# Reading the repulsion between d orbitals off two graphs

In a metallocene, a metal atom sits between two parallel carbon rings, and its five $d$ orbitals fall into three kinds by their shape about the ring axis: $d_{z^2}$ alone (called $a$), the pair $d_{xy}, d_{x^2-y^2}$ ($e$), and the pair $d_{xz}, d_{yz}$ ($f$). How strongly does an electron in $a$ repel a second electron in each of them? In a model of the $d$ shell alone, the textbook answer is a list of coefficients:

$$J_{ae}=F^0-4F_2+6F_4,\qquad J_{af}=F^0+2F_2-24F_4.$$

$J$ is the repulsion between two orbital densities. $F^0$ is the part that ignores their shapes, and $F_2$ and $F_4$ set the strength of the shape-dependent parts. Behind each coefficient is an average over angle: the repulsion at each angle, weighted by the chance of finding the second electron there.

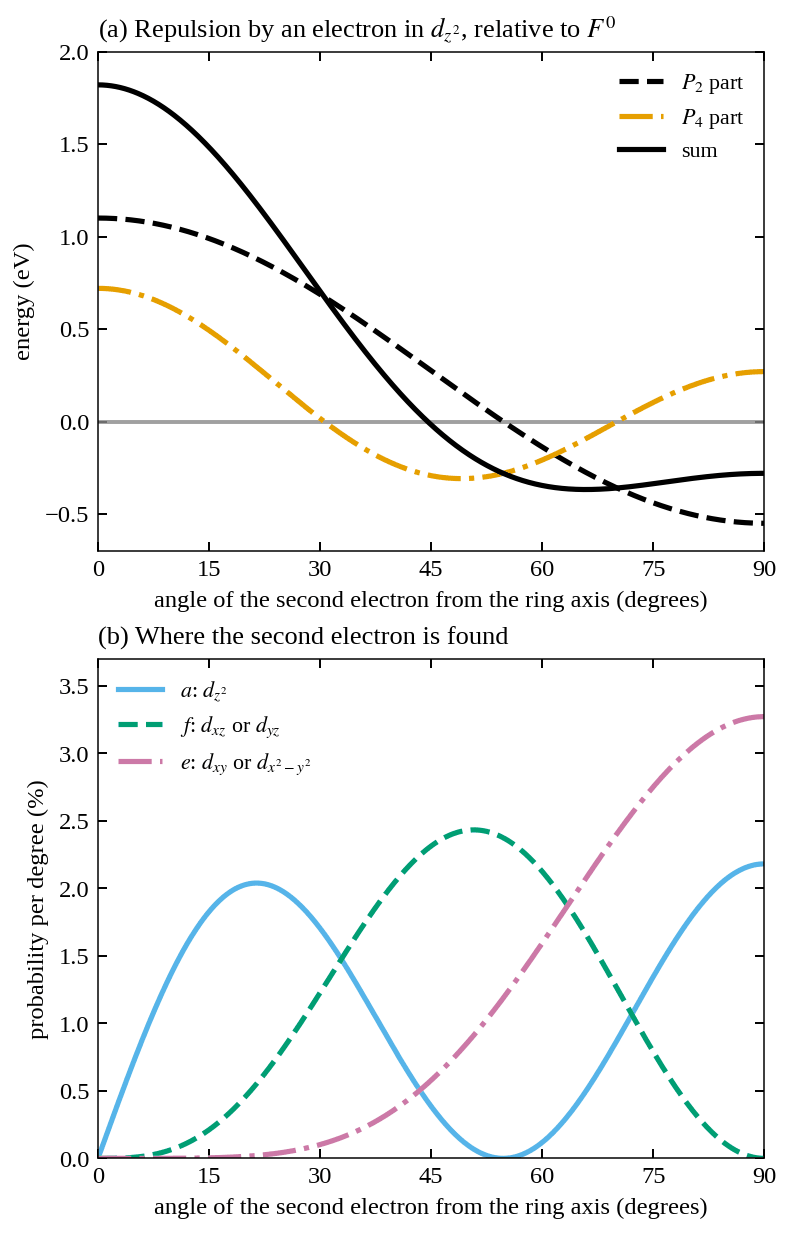

Panel (a) supplies the repulsion, already averaged over distance from the nucleus, and panel (b) the weights. A negative energy means repulsion weaker than $F^0$, not attraction. The angle is measured from the nearer end of the axis, so 0° to 90° covers all of space.

## The readings

These are the solid black curve of panel (a) and two curves of panel (b), read at the labelled ticks to about 0.05 eV and 0.1 % per degree.

| Angle | Repulsion, sum (eV) | $f$ (% per degree) | $e$ (% per degree) |
|---:|---:|---:|---:|
| 15° | 1.50 | 0.2 | 0.0 |
| 30° | 0.70 | 1.2 | 0.1 |
| 45° | 0.00 | 2.3 | 0.6 |
| 60° | −0.35 | 2.1 | 1.6 |
| 75° | −0.35 | 0.8 | 2.8 |
| 90° | −0.30 | 0.0 | 3.3 |

The row for 0° is missing because every probability vanishes there: a narrow cone around the axis holds almost no volume. The highest point of the black curve therefore counts for nothing.

To average, multiply the repulsion by the probability in each row, add the products, and divide by the sum of the probabilities. The last row counts half, since it borders only one interval.

$$J_{af}-F^0\approx\frac{0.30+0.84+0-0.735-0.28}{6.6}\approx+0.02\ \text{eV}$$

$$J_{ae}-F^0\approx\frac{0+0.07+0-0.56-0.98-0.495}{6.75}\approx-0.29\ \text{eV}$$

Readings this coarse leave an uncertainty of a few hundredths of an eV. The formulas, with the round model values used for the curves, give +0.02 and −0.28 eV.

## What the table adds

**A few electrons near the axis weigh heavily.** In the $f$ column, the 15° row has a quarter of the probability of the 75° row, yet its product is slightly larger in size: +0.30 against −0.28. The steep rise of the black curve towards the axis makes up for the scarcity of electrons there. The $e$ column has almost nothing at these angles, so nothing offsets its negative products.

**The near-zero for $f$ hides two larger numbers.** Repeat the $f$ average with the two components of panel (a) in place of their sum. The dashed curve gives about +0.16 eV and the orange one about −0.14 eV. These two averages are the terms $+2F_2$ and $-24F_4$. To see where the second comes from, find the summit of the teal curve in panel (b) and go straight up to the orange curve in panel (a): most of the $f$ density lies in the orange trough. The $e$ density is greatest at 90°, where the orange curve is positive. That is why $F_4$ enters with $-24$ for $f$ but only $+6$ for $e$.

So an electron in $f$ does feel the shape of $d_{z^2}$, twice over and with opposite signs. How closely the two effects cancel depends on the relative size of $F_2$ and $F_4$. In the usual Racah parameters, $B=F_2-5F_4$ and $C=35F_4$, the remainder is $2B-0.4C$. It vanishes at $C=5B$; the curves here use $C=4B$, which leaves it slightly positive.

**The difference between the two averages measures one parameter.** Subtracting the formulas removes $F^0$ and leaves

$$J_{af}-J_{ae}=6F_2-30F_4=6B.$$

The table gives $0.02+0.29=0.31$ eV, hence $B\approx0.05$ eV, the value put into the model. With one electron in $a$, moving another from $e$ to $f$ therefore raises their mutual repulsion by $6B$. For parallel spins, an exchange term must be added, which these densities do not contain.

## A check with the remaining curve

A filled $d$ shell is spherical, so the shape-dependent repulsions must cancel when summed over all five orbitals. With two orbitals of kind $f$ and two of kind $e$, the readings predict

$$J_{aa}-F^0\approx-2(0.02-0.29)=+0.54\ \text{eV}.$$

The light-blue curve tests this independently. Read it at the same six ticks and average as before: the result should come out near half an electronvolt. Its products also show which of the two humps is responsible for the positive sign.